# The nucleation barrier of $\mathrm{Cu_6Sn_5}$ on a pad

**Student:** A tin melt holds more copper than it can keep in solution, and $\mathrm{Cu_6Sn_5}$ has to form on the pad. You claim a barrier

$$W^*=\frac{16\pi\gamma^3v^2f(\theta)}{3\,(6k_BT\ln S)^2},\qquad f(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

I doubt the 6, and I doubt the contact angle. Where do they come from?

**Lecturer:** From these premises.

- Temperature $T$ and melt pressure are fixed. The melt stays liquid and is so large that one nucleus does not change its composition.
- Copper is dilute, with atomic fraction $x$, and obeys Henry's law. The tin activity is the same in the supersaturated melt and in the saturated melt at the same $T$.
- The crystal is stoichiometric, unstrained and incompressible, with volume $v$ per formula unit $\mathrm{Cu_6Sn_5}$.
- The nucleus is a spherical cap on a flat pad surface that exchanges no atoms while the cap forms. Interfacial energies are isotropic and independent of size, and the contact line carries no energy of its own.

The supersaturation ratio is $S=x/x_e(T)>1$, where $x_e$ is the copper fraction of a melt in equilibrium with bulk $\mathrm{Cu_6Sn_5}$.

## The driving force

**Student:** Then the gain should be $k_BT\ln S$. That is the usual expression for a supersaturated solution.

**Lecturer:** That is the gain per copper atom. One formula unit takes six copper atoms and five tin atoms from the melt, so its gain is

$$\Delta\mu=6\mu_{\rm Cu}(x)+5\mu_{\rm Sn}-\mu_c,$$

where $\mu_c$ is the chemical potential of the bulk crystal per formula unit at the melt pressure. Henry's law reads $\mu_{\rm Cu}(x)=\mu^\circ_{\rm Cu}(T)+k_BT\ln x$, with the constant activity coefficient absorbed in $\mu^\circ_{\rm Cu}$. At saturation the gain vanishes:

$$0=6\mu_{\rm Cu}(x_e)+5\mu_{\rm Sn}-\mu_c.$$

Subtract the second equation from the first. The crystal term cancels, and so does the tin term, because the tin activity is fixed:

$$\Delta\mu=6k_BT\ln\frac{x}{x_e}=6k_BT\ln S.$$

**Student:** Suppose I count per copper atom instead. Would I lose the 6 and get another barrier?

**Lecturer:** You would also have to use the volume per copper atom, $v/6$. The gain per volume is then $k_BT\ln S/(v/6)=6k_BT\ln S/v$, as before. The 6 belongs with the formula volume.

## The geometry of the cap

**Student:** Fine. Now the cap.

**Lecturer:** Let its sphere have radius $r$, let $\theta$ be the contact angle measured through the crystal, and write $u=\cos\theta$. Slicing the cap into discs parallel to the pad gives

$$V=\int_{ru}^{r}\pi(r^2-z^2)\,dz=\frac{\pi r^3}{3}(1-u)^2(2+u)=\frac{4\pi r^3}{3}f(\theta).$$

The curved area and the base area are

$$A=2\pi r^2\int_0^\theta\sin\varphi\,d\varphi=2\pi r^2(1-u),\qquad B=\pi r^2(1-u^2).$$

The cap creates crystal–liquid interface of energy $\gamma$ per area over $A$. Over $B$ it replaces pad–liquid interface, $\gamma_{pl}$, by pad–crystal interface, $\gamma_{pc}$. The interfacial cost is therefore

$$E=\gamma A-(\gamma_{pl}-\gamma_{pc})B=\gamma(A-mB),\qquad m=\frac{\gamma_{pl}-\gamma_{pc}}{\gamma}.$$

I take $-1<m<1$, which is partial wetting.

**Student:** Next you will insert Young's equation, $\cos\theta=m$. But that is an equilibrium condition, and a critical nucleus is unstable. Why may you use it?

**Lecturer:** The nucleus is unstable against a change of size. At fixed volume its shape can still minimise the energy, and the lowest path to a given size uses that shape. So hold $V$ fixed and vary $u$.

Fixed volume means $r\propto[(1-u)^2(2+u)]^{-1/3}$. Substituting this in $E$ gives

$$E\propto\frac{(1-u)\,[2-m(1+u)]}{[(1-u)^2(2+u)]^{2/3}}.$$

Take the logarithm and differentiate:

$$\frac{d\ln E}{du}=-\frac{1}{1-u}-\frac{m}{2-m(1+u)}+\frac{4}{3(1-u)}-\frac{2}{3(2+u)}.$$

The first, third and fourth terms combine to $u/[(1-u)(2+u)]$. Over a common denominator the numerator is

$$u[2-m(1+u)]-m(1-u)(2+u)=2(u-m),$$

and hence

$$\frac{d\ln E}{du}=\frac{2(u-m)}{(1-u)(2+u)[2-m(1+u)]}.$$

For $-1<u<1$ every factor in the denominator is positive. The slope is negative below $u=m$ and positive above it, so $u=m$ is the minimum. That is Young's equation, $\gamma_{pl}=\gamma_{pc}+\gamma\cos\theta$.

**Student:** So the angle is a result of minimising the energy at each size. What does the cost become?

**Lecturer:** Put $m=u$:

$$E=\pi r^2\gamma\,[2(1-u)-u(1-u^2)]=\pi r^2\gamma(1-u)(2-u-u^2).$$

Since $2-u-u^2=(1-u)(2+u)$,

$$E=\pi r^2\gamma(1-u)^2(2+u)=4\pi r^2\gamma f(\theta).$$

The same $f$ multiplies the volume and the interfacial cost.

## The barrier

**Student:** Then $f$ drops out of the critical radius?

**Lecturer:** Yes. The cap contains $V/v$ formula units, so its work of formation is

$$W(r)=-\frac{V}{v}\Delta\mu+E=f(\theta)\left[-\frac{4\pi r^3}{3v}\Delta\mu+4\pi r^2\gamma\right].$$

Its derivative is

$$\frac{dW}{dr}=4\pi r f(\theta)\left[2\gamma-\frac{r\Delta\mu}{v}\right],$$

which vanishes for $r>0$ at

$$r^*=\frac{2\gamma v}{\Delta\mu}.$$

The derivative is positive for smaller radii and negative for larger ones, so $r^*$ is the maximum. There $r^*\Delta\mu/v=2\gamma$, and the work becomes

$$W^*=4\pi r^{*2}\gamma f(\theta)\left[1-\frac23\right]=\frac{4\pi}{3}\gamma r^{*2}f(\theta)=\frac{16\pi\gamma^3v^2f(\theta)}{3(\Delta\mu)^2}.$$

With $\Delta\mu=6k_BT\ln S$ this is the stated barrier.

All three curves peak at the same radius $r^*$, but the peak is higher for a larger contact angle. They show the work of formation $W(r)$ in units of $W_0=4\pi\gamma r^{*2}/3$, with $\gamma$, $v$ and $\Delta\mu$ held fixed. The height of each peak is $f(\theta)$.

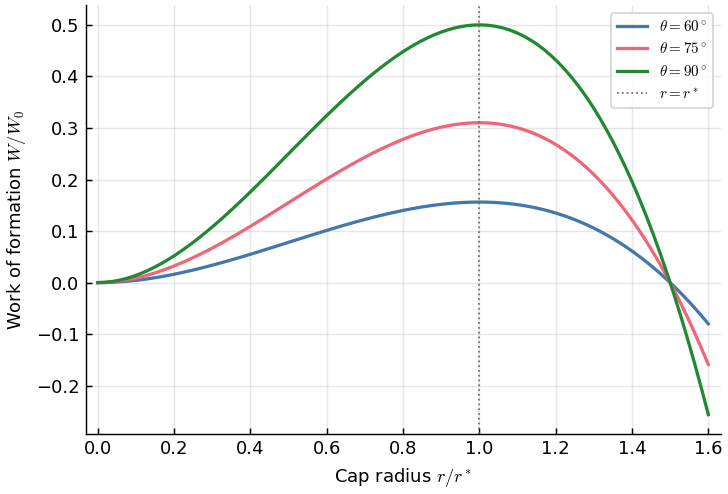

**Student:** One more objection. The pad is copper. If it dissolves before the nucleus forms, the melt beside it is richer than the bulk.

**Lecturer:** The derivation uses the chemical potentials of the melt from which the cap takes its atoms. So $x$ in $S$ is the copper fraction beside the pad, taken as uniform around the cap. In the illustration I set it equal to the alloy composition.

## Sn–0.7Cu below its liquidus

**Student:** Then give me numbers. How does cooling fix $S$?

**Lecturer:** Through the solubility. Take a model melt with an assumed liquidus temperature $T_L=$ 500 K, cooled by 20 K to $T=$ 480 K. Assume the solubility law

$$\ln\frac{x_e(T)}{x_e(T_L)}=-\frac{q}{k_B}\left(\frac1T-\frac1{T_L}\right)$$

with an assumed energy $q=$ 0.35 eV per copper atom. The alloy is saturated at $T_L$, so $x=x_e(T_L)$ and

$$\ln S=\frac{q}{k_B}\left(\frac1T-\frac1{T_L}\right),\qquad \Delta\mu=6k_BT\ln S=6q\,\frac{T_L-T}{T_L}.$$

This gives $S=$ 1.40 and $\Delta\mu=$ 0.0840 eV per formula unit.

For the crystal and its interfaces, assume $v=$ 0.2 nm³, $\gamma=$ 0.1 J/m² and $\theta=$ 40°. The model then gives:

| Quantity | Value |
|---|---|
| Shape factor $f(\theta)$ | 0.0379 |
| Critical radius $r^*$ | 2.97 nm |
| Formula units in the critical cap | 20.8 |
| Barrier $W^*$ | 0.874 eV |
| $W^*/k_BT$ | 21.1 |

**Student:** You held the tin activity fixed. But the supersaturated melt contains less tin than the saturated one. What does that cost?

**Lecturer:** Replace that premise by Raoult's law for tin, $\mu_{\rm Sn}=\mu^\circ_{\rm Sn}+k_BT\ln(1-x)$. The same subtraction then leaves a tin term:

$$\Delta\mu'=k_BT\left[6\ln S+5\ln\frac{1-x}{1-x_e}\right].$$

The alloy has a copper mass fraction $w$ of 0.7 %. With atomic masses $m_{\rm Cu}=$ 63.546 amu and $m_{\rm Sn}=$ 118.71 amu,

$$x=\frac{w/m_{\rm Cu}}{w/m_{\rm Cu}+(1-w)/m_{\rm Sn}},\qquad x_e=\frac{x}{S}.$$

These are $x=$ 0.0130 and $x_e=$ 0.00927. Because $x>x_e$, the tin term is negative and the driving force falls. The barrier rises by 1.9 %, from 0.874 eV to 0.891 eV in this model.